## The hydrogenic scaling relation between ZORA and Dirac solutions

For one electron in a Coulomb field, the bound states of the zeroth-order regular approximation (ZORA) follow from those of the Dirac equation by a change of length scale. We derive this map and the energy relation that goes with it, fix the normalisation, and obtain the ZORA mean radius in closed form.

### Premises and the Dirac problem

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, in which the speed of light is $c=1/\alpha$, with $\alpha$ the fine-structure constant. The premises are:

1. One electron moves in the potential $V=-Z/r$ of a fixed point nucleus, with no other interaction.
2. The coupling $a=Z/c$ satisfies $0<a<1$.
3. Energies are measured from the rest energy $c^2$. Bound states are square-integrable solutions with $-2c^2<E_D<0$ in the Dirac problem and $E_Z<0$ in the ZORA problem.
4. Of the two power laws that each radial problem admits at the origin, the less singular one is taken.

With $\mathbf p=-i\nabla$ and the Pauli matrices $\boldsymbol\sigma$, the Dirac equation for the large component $\phi$ and the small component $\chi$ is

$$
c\,\boldsymbol\sigma\cdot\mathbf p\,\chi=(E_D-V)\phi,\qquad
c\,\boldsymbol\sigma\cdot\mathbf p\,\phi=(2c^2+E_D-V)\chi. \tag{1}
$$

We separate the angles by writing $\phi=(P/r)\,\Omega_{\kappa m}$ and $\chi=i(Q/r)\,\Omega_{-\kappa m}$, with real $P,Q$ and $\int_0^\infty(P^2+Q^2)\,dr=1$. Here $\kappa=-(l+1)$ for $j=l+\tfrac12$ and $\kappa=l$ for $j=l-\tfrac12$. The normalised spherical spinors obey $\boldsymbol\sigma\cdot\mathbf L\,\Omega_{\kappa m}=-(\kappa+1)\Omega_{\kappa m}$, where $\mathbf L=\mathbf r\times\mathbf p$, and their phases are fixed by $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa m}=-\Omega_{-\kappa m}$. The identity $\boldsymbol\sigma\cdot\mathbf p=-i\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,(\partial_r-\boldsymbol\sigma\cdot\mathbf L/r)$ then gives, for any radial function $f$,

$$
\boldsymbol\sigma\cdot\mathbf p\,\frac fr\,\Omega_{\kappa m}=\frac ir\left(f'+\frac\kappa r f\right)\Omega_{-\kappa m}. \tag{2}
$$

In terms of $w=1+E_D/c^2$, the total energy in units of the rest energy, Eq. (1) becomes

$$
\begin{aligned}
P'&=-\frac\kappa rP+\left[c(1+w)+\frac ar\right]Q,\\
Q'&=\frac\kappa rQ+\left[c(1-w)-\frac ar\right]P.
\end{aligned}\tag{3}
$$

Inserting $P,Q\propto r^s$ near the origin gives $s^2=\kappa^2-a^2$, so premise 4 selects $s=\gamma\equiv\sqrt{\kappa^2-a^2}$, which is real and positive by premise 2. At large $r$ a bound solution decays exponentially at the rate $c\sqrt{1-w^2}$. Under these boundary conditions the eigenvalues are given by the Sommerfeld fine-structure formula,

$$
w=\left[1+\frac{a^2}{(n-|\kappa|+\gamma)^2}\right]^{-1/2}, \tag{4}
$$

where the principal quantum number satisfies $n\ge|\kappa|$ for $\kappa<0$ and $n>\kappa$ for $\kappa>0$. Every bound state therefore has $0<w<1$.

### Elimination of the small component

The factor $2c^2+E_D-V$ is positive at every $r$ by premises 1 and 3. We may thus solve the second of Eqs. (1) for $\chi$,

$$
\chi=\frac{c}{2c^2+E_D-V}\,\boldsymbol\sigma\cdot\mathbf p\,\phi, \tag{5}
$$

and insert the result into the first:

$$
\left[\boldsymbol\sigma\cdot\mathbf p\,\frac{c^2}{2c^2+E_D-V}\,\boldsymbol\sigma\cdot\mathbf p+V\right]\phi=E_D\,\phi. \tag{6}
$$

Equations (5) and (6) together are equivalent to Eq. (1). The regular expansion separates the energy dependence of the kinetic factor as

$$
\frac{c^2}{2c^2+E_D-V}=K\left[1+\frac{E_D}{2c^2-V}\right]^{-1},\qquad K(r)=\frac{c^2}{2c^2-V}.
$$

Since $|E_D|/(2c^2-V)<|E_D|/2c^2<1$, the inverse bracket has a geometric series that converges at every $r$. Keeping its zeroth-order term defines the ZORA equation,

$$
H_Z\psi\equiv\left[\boldsymbol\sigma\cdot\mathbf p\,K\,\boldsymbol\sigma\cdot\mathbf p+V\right]\psi=E_Z\,\psi. \tag{7}
$$

The product rule for Pauli matrices turns the kinetic operator into $\mathbf p\cdot K\mathbf p+(K'/r)\,\boldsymbol\sigma\cdot\mathbf L$, so $H_Z$ contains the spin-orbit coupling. For $\psi=(u/r)\,\Omega_{\kappa m}$, two applications of Eq. (2) give

$$
-\left(\frac d{dr}-\frac\kappa r\right)K\left(\frac d{dr}+\frac\kappa r\right)u-\frac Zr\,u=E_Z\,u. \tag{8}
$$

Near the origin $K\to c^2r/Z$. For $u\propto r^s$ the terms in $r^{s-1}$ cancel if $(c^2/Z)(s^2-\kappa^2)+Z=0$, which is again $s^2=\kappa^2-a^2$. Premise 4 thus imposes the same power $r^\gamma$ on $u$ as on $P$. At large $r$, $K\to\tfrac12$, and a bound solution decays at the rate $\sqrt{-2E_Z}$.

### The scaling map

Take a Dirac bound state and define

$$
\lambda=1+\frac{E_D}{2c^2}=\frac{1+w}{2}. \tag{9}
$$

Then $2c^2+E_D=2c^2\lambda$. Introduce the coordinate $\mathbf x=\lambda\mathbf r$ and its momentum $\mathbf p_x=-i\nabla_x$, so that $\mathbf p=\lambda\mathbf p_x$. The Coulomb potential is homogeneous of degree $-1$, which gives

$$
V(r)=\lambda V(x),\qquad 2c^2+E_D-V(r)=\lambda\left[2c^2-V(x)\right]. \tag{10}
$$

In the kinetic term of Eq. (6) the two momenta supply $\lambda^2$ and the denominator supplies $1/\lambda$. The potential term supplies $\lambda$ as well, so this factor can be taken out of the whole operator:

$$
\lambda\left[\boldsymbol\sigma\cdot\mathbf p_x\,\frac{c^2}{2c^2-V(x)}\,\boldsymbol\sigma\cdot\mathbf p_x+V(x)\right]\phi(\mathbf x/\lambda)=E_D\,\phi(\mathbf x/\lambda).
$$

The bracket is $H_Z$ in the variable $\mathbf x$. A dilation preserves square integrability, the power law at the origin and the angular dependence, so $\phi(\mathbf x/\lambda)$ is a ZORA bound state with the same $\kappa$ and $m$. Dividing by $\lambda$ and renaming the variable, we obtain

$$
\boxed{\;\psi(\mathbf r)\propto\phi(\mathbf r/\lambda),\qquad E_Z=\frac{E_D}{\lambda}=\frac{2c^2E_D}{2c^2+E_D}\;}\tag{11}
$$

To show that this yields all ZORA bound states, start from one with energy $E_Z<0$ and set $\lambda=(1-E_Z/2c^2)^{-1}$, a number between 0 and 1. The energy $E=\lambda E_Z=2c^2(\lambda-1)$ lies between $-2c^2$ and 0 and satisfies Eq. (9). Reversing the steps shows that $\phi(\mathbf r)=\psi(\lambda\mathbf r)$ solves Eq. (6) at this energy. Equation (5) supplies a small component whose radial function behaves as $r^\gamma$ at the origin and decays exponentially. The pair is a Dirac bound state, and the correspondence is one-to-one.

### Consequences for the spectrum

Subtracting $E_D$ from the ZORA energy gives

$$
E_Z-E_D=-\frac{E_D^2}{2c^2+E_D}<0, \tag{12}
$$

so ZORA overbinds every level. In terms of $w$,

$$
E_Z=-2c^2\,\frac{1-w}{1+w}. \tag{13}
$$

Because $0<w<1$, we have $\tfrac12<\lambda<1$ and

$$
-2c^2<E_Z<E_D<0\qquad(0<Z<c).
$$

The correspondence being one-to-one, no ZORA bound state lies at or below $-2c^2$. For the $1s$ state Eq. (4) gives $w=\sqrt{1-a^2}$. As $Z\to c$ from below, this tends to zero, so that $E_D\to-c^2$ while $E_Z$ approaches the bound $-2c^2$.

Furthermore, $E_Z$ depends on the quantum numbers through $E_D$ alone, and $dE_Z/dE_D=1/\lambda^2>0$. ZORA therefore preserves the order of the Dirac levels and their degeneracies, including that of $2s_{1/2}$ with $2p_{1/2}$.

### Normalisation

To normalise $\psi$ we need the weight of the large component in the Dirac state. Define the moments

$$
A_k=\int_0^\infty r^k(P^2+Q^2)\,dr,\quad
B_k=\int_0^\infty r^k(P^2-Q^2)\,dr,\quad
C_k=2\int_0^\infty r^kPQ\,dr,
$$

with $A_0=1$. They converge for $k\ge-1$ because $\gamma>0$. Equations (3) imply

$$
\begin{aligned}
(P^2+Q^2)'&=-\frac{2\kappa}r(P^2-Q^2)+4cPQ,\\
(P^2-Q^2)'&=-\frac{2\kappa}r(P^2+Q^2)+4\left(cw+\frac ar\right)PQ,\\
(PQ)'&=c(P^2+Q^2)-\left(cw+\frac ar\right)(P^2-Q^2).
\end{aligned}
$$

Multiply each line by $r^k$ with $k\ge0$ and integrate by parts. The boundary terms vanish as $r^{k+2\gamma}$ at the origin and exponentially at infinity, leaving

$$
kA_{k-1}=2\kappa B_{k-1}-2cC_k, \tag{14}
$$

$$
kB_{k-1}=2\kappa A_{k-1}-2cwC_k-2aC_{k-1}, \tag{15}
$$

$$
\tfrac12kC_{k-1}=-cA_k+cwB_k+aB_{k-1}. \tag{16}
$$

At $k=0$, Eqs. (14) and (16) read $cC_0=\kappa B_{-1}$ and $aB_{-1}=c(1-wB_0)$, whence $aC_0=\kappa(1-wB_0)$. At $k=1$, Eq. (14) gives $2cC_1=2\kappa B_0-1$. Inserting both results into Eq. (15) at $k=1$, we find

$$
B_0=2\kappa-w(2\kappa B_0-1)-2\kappa(1-wB_0)=w.
$$

The weights of the two components are $(A_0\pm B_0)/2$, that is,

$$
\int_0^\infty P^2\,dr=\lambda,\qquad\int_0^\infty Q^2\,dr=1-\lambda. \tag{17}
$$

The scale factor thus equals the weight of the large component. The dilation multiplies the squared norm by $\lambda^3$, so $\phi(\mathbf r/\lambda)$ has squared norm $\lambda^4$, and the normalised ZORA state is

$$
\psi(\mathbf r)=\lambda^{-2}\phi(\mathbf r/\lambda),\qquad u(r)=\lambda^{-1}P(r/\lambda). \tag{18}
$$

The same scaling applies to the two-spinor $\xi=c\,(2c^2-V)^{-1}\boldsymbol\sigma\cdot\mathbf p\,\psi$. By Eqs. (5), (10) and (18) it equals $\lambda^{-2}\chi(\mathbf r/\lambda)$, so $\langle\xi|\xi\rangle=(1-\lambda)/\lambda$. The Dirac energy can therefore be recovered from ZORA quantities as

$$
E_D=\lambda E_Z=\frac{E_Z}{1+\langle\xi|\xi\rangle}. \tag{19}
$$

### Mean radii

We distinguish the Dirac mean radius $\langle r\rangle_D=A_1$, the mean radius of the renormalised large component $\langle r\rangle_L=\lambda^{-1}\int_0^\infty rP^2\,dr$, and the ZORA mean radius $\langle r\rangle_Z=\int_0^\infty ru^2\,dr$. The last is defined with the untransformed coordinate $r$ and the density $|\psi|^2$. Substituting Eq. (18) and changing the variable of integration gives

$$
\langle r\rangle_Z=\int_0^\infty rP^2\,dr=\lambda\langle r\rangle_L=\langle r\rangle_D-\int_0^\infty rQ^2\,dr. \tag{20}
$$

The last integral is positive, so the ZORA mean radius is smaller than the Dirac one in every bound state.

For closed forms, introduce $N$ by $1-w^2=a^2/N^2$. Equation (4) gives $N^2=(n-|\kappa|+\gamma)^2+a^2$, so $N\to n$ as $c\to\infty$. With $B_0=w$ we have $C_0=\kappa(1-w^2)/a$ and $C_1=(2\kappa w-1)/2c$. Using $a/c=(1-w^2)N^2/Z$, Eq. (16) at $k=1$ becomes

$$
A_1-wB_1=\frac{aw}c-\frac{C_0}{2c}=\frac{1-w^2}{2Z}\,(2wN^2-\kappa).
$$

Eliminating $C_2$ between Eqs. (14) and (15) at $k=2$ gives a second relation,

$$
wA_1-B_1=aC_1-\kappa(A_1-wB_1)=\frac{1-w^2}{2Z}\,(\kappa^2-N^2).
$$

The solution of this pair is

$$
\langle r\rangle_D=A_1=\frac{3wN^2-\kappa(1+\kappa w)}{2Z},\qquad
B_1=\frac{(2w^2+1)N^2-\kappa(\kappa+w)}{2Z}. \tag{21}
$$

By Eq. (20), $\langle r\rangle_Z=(A_1+B_1)/2$. Since $2w^2+3w+1=(1+w)(2w+1)$, the sum factorises:

$$
\langle r\rangle_Z=\frac{1+w}{4Z}\left[(2w+1)N^2-\kappa(\kappa+1)\right]. \tag{22}
$$

As $c\to\infty$, $w\to1$, and because $\kappa(\kappa+1)=l(l+1)$ all three radii tend to the nonrelativistic value $[3n^2-l(l+1)]/2Z$.

### Illustration: the 2s state of Bi$^{82+}$

For $n=2$ and $\kappa=-1$ we have $a^2=(1-\gamma)(1+\gamma)$, and Eq. (4) reduces to $w^2=(1+\gamma)/2$. It follows that $N=2w$, and Eqs. (20)–(22) become

$$
\langle r\rangle_D=\frac{12w^3-w+1}{2Z},\qquad
\langle r\rangle_L=\frac{2w^2(2w+1)}{Z},\qquad
\langle r\rangle_Z=\frac{w^2(1+w)(2w+1)}{Z}.
$$

The nonrelativistic limits of the energy and the mean radius are $-Z^2/8$ and $6/Z$.

We model the ion by a fixed point nucleus with $Z$ = 83. With $c$ = 137.036, the coupling is $a$ = 0.60568, which satisfies premise 2. Then $\gamma$ = 0.79571, $w$ = 0.94755 and $\lambda$ = 0.97378, and the model gives the following values.

| Description | Energy (hartree) | Mean radius (bohr) | Mean radius (pm) |
|---|---|---|---|
| Nonrelativistic | -861.1 | 0.07229 | 3.825 |
| Dirac, both components | -984.9 | 0.06182 | 3.271 |
| Dirac, renormalised large component | -984.9 | 0.06264 | 3.315 |
| ZORA | -1011.4 | 0.06099 | 3.228 |

ZORA overbinds the level by 26.5 hartree, or 2.69% of the Dirac binding energy. Its error in the radius is made of two steps of opposite sign. Dropping the small component and renormalising raises the mean radius by 1.32%, and the dilation by $\lambda$ then lowers it by 2.62%. Relative to the nonrelativistic orbital, the Dirac orbital is contracted by 14.5% and the ZORA orbital by 15.6%. The ZORA mean radius of 3.228 pm falls short of the Dirac value by 0.0436 pm, or 1.33%, which by Eq. (20) is the contribution of the small component to $\langle r\rangle_D$.

The dilation outweighs the renormalisation at every nuclear charge, so the ZORA radius always falls short of the Dirac one, by a fraction that grows steeply as $Z$ approaches $c$. The figure shows the two steps, $\langle r\rangle_L/\langle r\rangle_D-1$ and $\lambda-1$, and the net error $\langle r\rangle_Z/\langle r\rangle_D-1$ against $Z$ for the $2s$ state ($n=2$, $\kappa=-1$) of a point nucleus. The vertical line marks bismuth, $Z$ = 83.

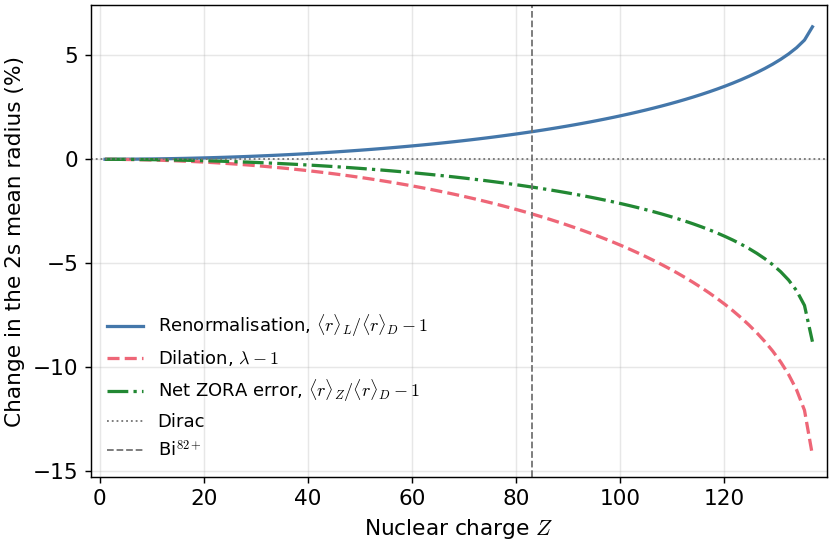

